# Metal limit set by junction generation current

## Result

A metal impurity with one level $E_t$ in the band gap generates electron–hole pairs in a fully depleted layer of width $W$. If the current density that it may contribute is $J_{\max}$, its concentration must not exceed

$$N_{\max}=\frac{J_{\max}}{q\,n_i W}\left[\frac{\exp(x)}{c_p}+\frac{\exp(-x)}{c_n}\right],\qquad x=\frac{E_t-E_i}{kT}. \tag{1}$$

Here $q$ is the elementary charge, $k$ the Boltzmann constant, $T$ the temperature, $n_i$ the intrinsic carrier density and $E_i$ the intrinsic Fermi level. The capture coefficients $c_n$ for electrons and $c_p$ for holes have the dimension of volume per time. Energies are electron energies, so the reduced energy $x$ is positive for a level above $E_i$. Currents and fields are quoted as magnitudes.

An equivalent form is

$$N_{\max}=N_*\cosh(x-x_*),\qquad x_*=\frac12\ln\frac{c_p}{c_n},\qquad N_*=\frac{2J_{\max}}{q\,n_iW\sqrt{c_nc_p}}. \tag{2}$$

At fixed capture coefficients the strictest limit is therefore $N_*$, and it applies to a level at $x=x_*$.

Both forms rest on four premises.

1. The centres are independent, uniformly distributed and in a steady state. Each has two charge states, called occupied and empty, and any degeneracy factor is absorbed into $E_t$.
2. The carriers in both bands obey Boltzmann statistics.
3. The capture coefficients and emission rates keep their equilibrium values in the junction field, and there is no carrier multiplication.
4. The layer is depleted over its whole width, so the free carrier densities $n$ and $p$ are set to zero in the capture rates. Every emitted carrier is collected, and the contacts inject none.

## Problem

A planar silicon detector consists of a lightly doped n-type layer between abrupt p⁺ and n⁺ contacts. The whole potential drop, reverse bias plus built-in voltage, lies across this layer. The layer is contaminated with interstitial titanium.

Titanium is represented by a model centre with a single donor level, neutral when occupied and of charge $+q$ when empty. Its level position and capture coefficients are assumed, so the resulting limits belong to this model and are not measured properties of titanium in silicon. The band edges are $E_c$ and $E_v$. The band gap and dielectric constant are compiled values for 300 K, and they are assumed to hold unchanged at the temperatures of the problem.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 250 K | given |
| Layer width $W$ | 50 µm | given |
| Current density allowed for titanium, $J_{\max}$ | 10⁻¹³ A cm⁻² | given |
| Total potential drop $V$ | 100 V | given |
| Ionised background donors $N_D$ | 10¹² cm⁻³ | given |
| Band gap $E_g$ | 1.12 eV | compiled value (Wing 2021) |
| Static dielectric constant $\varepsilon_r$ | 11.7 | compiled value (Ioffe Institute) |
| Conduction band effective density of states $N_c$ at $T$ | 2 × 10¹⁹ cm⁻³ | assumed |
| Valence band effective density of states $N_v$ at $T$ | 10¹⁹ cm⁻³ | assumed |
| Level depth $E_c-E_t$ | 0.30 eV | assumed |
| Electron capture coefficient $c_n$ | 10⁻⁷ cm³ s⁻¹ | assumed |
| Hole capture coefficient $c_p$ | 10⁻⁸ cm³ s⁻¹ | assumed |
| Lower bound $\mu$ on both drift mobilities | 500 cm² V⁻¹ s⁻¹ | assumed |

**(a)** Find the reduced energy of the level and its electron and hole emission rates.

**(b)** Find the largest allowed titanium concentration and the corresponding number of atoms per unit area.

**(c)** Find the level position that would give the strictest limit with the same capture coefficients, and find that limit.

**(d)** Find the limit if the level lies 50 meV deeper below $E_c$. Then find it for the original level at $T_2$ = 270 K, assuming that $N_c$ and $N_v$ scale as $T^{3/2}$ while the capture coefficients and the level depth stay fixed.

**(e)** Check that the layer is fully depleted at the limit. Taking the carriers to move by drift, bound the error made by setting $n=p=0$.

## Answers

- **(a)** $x$ = 12.42; the emission rates are 1.79 × 10⁶ s⁻¹ for electrons and 2.95 × 10⁻⁶ s⁻¹ for holes.
- **(b)** $N_{\max}$ = 4.23 × 10¹³ cm⁻³, or 2.12 × 10¹¹ atoms per cm².
- **(c)** $N_*$ = 1.09 × 10⁸ cm⁻³, for a level 24.8 meV below $E_i$.
- **(d)** The limit is 4.16 × 10¹² cm⁻³ for the deeper level and 2.25 × 10¹² cm⁻³ at $T_2$.
- **(e)** Full depletion needs 83.8 V, less than the 100 V available. The bound on the relative error of the generation rate is 9.2 × 10⁻⁹.

## Solution

### Emission rates from detailed balance

Let $f$ be the probability that a centre is occupied. An occupied centre emits an electron at the rate $e_n$ or captures a hole at the rate $c_pp$. An empty centre captures an electron at the rate $c_nn$ or emits a hole at the rate $e_p$. Hence

$$\frac{df}{dt}=(c_nn+e_p)(1-f)-(e_n+c_pp)f. \tag{3}$$

In equilibrium with Fermi level $E_F$, the Fermi–Dirac distribution for the level and Boltzmann statistics for the bands give

$$\frac{1-f}{f}=\exp\frac{E_t-E_F}{kT},\qquad n=n_i\exp\frac{E_F-E_i}{kT},\qquad p=n_i\exp\frac{E_i-E_F}{kT}.$$

Detailed balance requires the exchange with each band to vanish separately: $e_nf=c_nn(1-f)$ and $e_p(1-f)=c_ppf$. The Fermi level cancels in both conditions, leaving

$$e_n=c_nn_i\exp(x),\qquad e_p=c_pn_i\exp(-x). \tag{4}$$

By premise 3 these rates also hold in the biased junction. Their product, $e_ne_p=c_nc_pn_i^2$, is independent of the level position.

### Generation rate

Setting $df/dt=0$ in (3) gives

$$f=\frac{c_nn+e_p}{e_n+e_p+c_nn+c_pp}.$$

For $N$ centres per unit volume, the net rate at which electrons enter the conduction band is $G=N[e_nf-c_nn(1-f)]$. In the steady state holes enter the valence band at the same net rate. Inserting $f$ gives the Shockley–Read–Hall expression

$$G=N\,\frac{e_ne_p-c_nc_p\,np}{e_n+e_p+c_nn+c_pp}. \tag{5}$$

With $n=p=0$ the occupancy and the generation rate become

$$f=\frac{e_p}{e_n+e_p},\qquad G_0=\frac{N}{t_c},\qquad t_c=\frac1{e_n}+\frac1{e_p}. \tag{6}$$

The cycle time $t_c$ is the sum of the mean waiting times for the two emissions, which a centre must perform in turn to produce one pair.

### Current and concentration limit

Place the p⁺ contact at $z=0$ and the n⁺ contact at $z=W$. Electrons drift toward $z=W$ and holes toward $z=0$. The plane at $z$ is crossed by the electrons generated between $0$ and $z$ and by the holes generated between $z$ and $W$. The two current densities are thus $J_n=qG_0z$ and $J_p=qG_0(W-z)$. Opposite charges moving in opposite directions give currents of the same sign, so

$$J=J_n+J_p=qG_0W=\frac{qNW}{t_c}. \tag{7}$$

Each pair therefore carries one charge $q$ through the external circuit. The requirement $J\le J_{\max}$ becomes

$$N\le N_{\max}=\frac{J_{\max}\,t_c}{qW}=\frac{J_{\max}}{qW}\left(\frac1{e_n}+\frac1{e_p}\right). \tag{8}$$

Substituting (4) into (8) proves (1).

To obtain (2), use $\exp(x_*)=\sqrt{c_p/c_n}$ to write the bracket in (1) as

$$\frac{\exp(x)}{c_p}+\frac{\exp(-x)}{c_n}=\frac{\exp(x-x_*)+\exp(x_*-x)}{\sqrt{c_nc_p}}=\frac{2\cosh(x-x_*)}{\sqrt{c_nc_p}}.$$

The hyperbolic cosine has its minimum value 1 at zero argument, so $N_{\max}$ is smallest at $x=x_*$. There (4) gives $e_n=e_p=n_i\sqrt{c_nc_p}$, and half of the centres are occupied.

### (a) Reduced energy and emission rates

The thermal energy is $kT$ = 21.54 meV. Equating the Boltzmann densities $N_c\exp[-(E_c-E_i)/kT]$ and $N_v\exp[-(E_i-E_v)/kT]$, each of which is $n_i$, gives

$$n_i=\sqrt{N_cN_v}\,\exp\left(-\frac{E_g}{2kT}\right),\qquad E_c-E_i=\frac{E_g}{2}+\frac{kT}{2}\ln\frac{N_c}{N_v}.$$

The data yield $n_i$ = 7.27 × 10⁷ cm⁻³ and $E_c-E_i$ = 567.5 meV. Subtracting the level depth leaves $E_t-E_i$ = 267.5 meV, so

$x$ = (267.5 meV)/(21.54 meV) = 12.42.

From (4),

$e_n$ = (10⁻⁷ cm³ s⁻¹)(7.27 × 10⁷ cm⁻³)(2.47 × 10⁵) = 1.79 × 10⁶ s⁻¹,

$e_p$ = (10⁻⁸ cm³ s⁻¹)(7.27 × 10⁷ cm⁻³)(4.06 × 10⁻⁶) = 2.95 × 10⁻⁶ s⁻¹.

Hole emission is the slower step. By (6) the occupancy is $f$ = 1.65 × 10⁻¹², so the model centre spends nearly all its time empty and positively charged.

### (b) Titanium limit

The cycle time is

$t_c$ = 5.58 × 10⁻⁷ s + 3.39 × 10⁵ s = 3.39 × 10⁵ s.

Equation (8) then gives

$N_{\max}$ = (10⁻¹³ A cm⁻²)(3.39 × 10⁵ s)/[(1.60 × 10⁻¹⁹ C)(0.00500 cm)] = **4.23 × 10¹³ cm⁻³**,

where A s = C has been used. The number of atoms per unit area is

$N_{\max}W$ = (4.23 × 10¹³ cm⁻³)(0.00500 cm) = 2.12 × 10¹¹ cm⁻².

This is the surface contamination that uses up the allowed current if all of it enters the layer and spreads uniformly as active centres. Since $N_{\max}W=J_{\max}t_c/q$, the limit per unit area does not depend on the width of the depleted layer.

### (c) Strictest limit

The ratio $c_p/c_n$ = 0.10 gives $x_*$ = −1.15, which places the level 24.8 meV below $E_i$. The shift toward the valence band raises the hole emission rate and lowers the electron emission rate until it compensates for the smaller $c_p$. Both rates then equal

$n_i\sqrt{c_nc_p}$ = (7.27 × 10⁷ cm⁻³)(3.16 × 10⁻⁸ cm³ s⁻¹) = 2.30 s⁻¹.

From (2),

$N_*$ = 2(10⁻¹³ A cm⁻²)/[(1.60 × 10⁻¹⁹ C)(0.00500 cm)(2.30 s⁻¹)] = **1.09 × 10⁸ cm⁻³**.

The limit for the model titanium level is higher by the factor $\cosh(x-x_*)$ = 3.90 × 10⁵. A concentration at or below $N_*$ meets the current specification wherever the level lies, provided that the capture coefficients are the stated ones.

The limit forms a V on a logarithmic scale when plotted against the level depth at fixed $J_{\max}$, $W$, $c_n$ and $c_p$, and at 250 K it reaches its minimum $N_*$ at $E_c-E_t$ = 0.592 eV. Away from the minimum it rises tenfold for every 49.6 meV, because hole emission slows for shallower levels and electron emission slows for deeper ones. The curve for $T_2$ = 270 K, with $N_c$ and $N_v$ scaled as in part (d), lies lower at every depth shown.

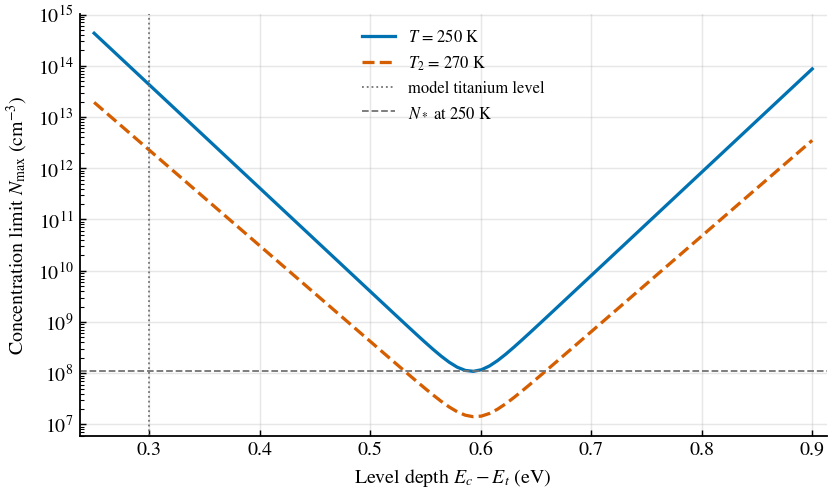

### (d) Level position and temperature

Differentiating (2) at fixed temperature gives

$$\frac{\partial\ln N_{\max}}{\partial E_t}=\frac{\tanh(x-x_*)}{kT}.$$

For a level above the position of the strictest limit, lowering $E_t$ therefore tightens the limit. A level 50 meV deeper has $x$ = 10.09, and

$N_{\max}$ = (1.09 × 10⁸ cm⁻³)(3.83 × 10⁴) = 4.16 × 10¹² cm⁻³,

which is lower than the result of (b) by a factor of 10.2.

For the temperature dependence, insert $n_i=N_v\exp[-(E_i-E_v)/kT]$ into (4) to obtain $e_p=c_pN_v\exp[-(E_t-E_v)/kT]$. Equation (8) becomes

$$N_{\max}=\frac{J_{\max}}{qWc_pN_v}\exp\left(\frac{E_t-E_v}{kT}\right)\left(1+\frac{e_p}{e_n}\right).$$

The ratio $e_p/e_n$ is 1.65 × 10⁻¹² at $T$ and 9.83 × 10⁻¹² at $T_2$, so the last factor can be replaced by 1 at both temperatures. Then

$$\frac{N_{\max}(T)}{N_{\max}(T_2)}=\left(\frac{T_2}{T}\right)^{3/2}\exp\left[\frac{E_t-E_v}{k}\left(\frac1T-\frac1{T_2}\right)\right].$$

The energy in the exponent is that of the slower step, $E_t-E_v$ = 0.82 eV. The ratio is 18.8, and the limit at 270 K is 2.25 × 10¹² cm⁻³.

### (e) Check of the depletion premise

The empty centres add to the positive space charge, whose density is $qN_{\mathrm{eff}}$ with $N_{\mathrm{eff}}=N_D+N(1-f)$. The field points from the n⁺ contact to the p⁺ contact. By Gauss's law its magnitude is

$$F(z)=F_{\min}+\frac{qN_{\mathrm{eff}}}{\varepsilon_r\varepsilon_0}(W-z),$$

where $\varepsilon_0$ is the vacuum permittivity and $F_{\min}$ is the field at the n⁺ contact. Integration across the layer gives

$$V=F_{\min}W+V_{\mathrm{fd}},\qquad V_{\mathrm{fd}}=\frac{qN_{\mathrm{eff}}W^2}{2\varepsilon_r\varepsilon_0}.$$

The layer is fully depleted when $F_{\min}\ge0$, that is, when $V\ge V_{\mathrm{fd}}$. At the limit found in (b), $N_{\mathrm{eff}}$ = 4.33 × 10¹³ cm⁻³ and

$V_{\mathrm{fd}}$ = (1.60 × 10⁻¹⁹ C)(4.33 × 10¹³ cm⁻³)(0.00500 cm)²/[2(1.04 × 10⁻¹² C V⁻¹ cm⁻¹)] = 83.8 V.

This is below the available 100 V and leaves $F_{\min}$ = 3240 V cm⁻¹. The clean layer would need 1.93 V, so the model centres supply most of the space charge. At the given $V$, full depletion is kept up to

$$N_{\mathrm{dep}}=\frac{1}{1-f}\left(\frac{2\varepsilon_r\varepsilon_0V}{qW^2}-N_D\right),$$

which is 5.07 × 10¹³ cm⁻³. Since $N_{\max}<N_{\mathrm{dep}}$, the generation current sets the tighter of the two limits. The concentrations found in (c) and (d) give less space charge and hence a larger minimum field.

Neither $J_n$ nor $J_p$ exceeds $J_{\max}$, and both drift speeds are at least $\mu F_{\min}$. Both carrier densities are therefore bounded by $n_b=J_{\max}/(q\mu F_{\min})$, with the value

$n_b$ = (10⁻¹³ A cm⁻²)/[(1.60 × 10⁻¹⁹ C)(1.62 × 10⁶ cm s⁻¹)] = 0.385 cm⁻³.

Dividing (5) by $G_0$ from (6) gives

$$1-\frac{G}{G_0}=\frac{a+b}{1+b}\le a+b,\qquad a=\frac{np}{n_i^2},\qquad b=\frac{c_nn+c_pp}{e_n+e_p}.$$

The inequality of the arithmetic and geometric means gives $e_n+e_p\ge2n_i\sqrt{c_nc_p}$ for any level position. Hence

$$0\le1-\frac{G}{G_0}\le\frac{n_b^2}{n_i^2}+\frac{(c_n+c_p)\,n_b}{2n_i\sqrt{c_nc_p}}.$$

The right-hand side is 9.2 × 10⁻⁹ at 250 K, and it is smaller at $T_2$ because $n_i$ is larger there. Within the drift model, setting $n=p=0$ changes the generation rate in parts (b) to (d) by no more than this fraction.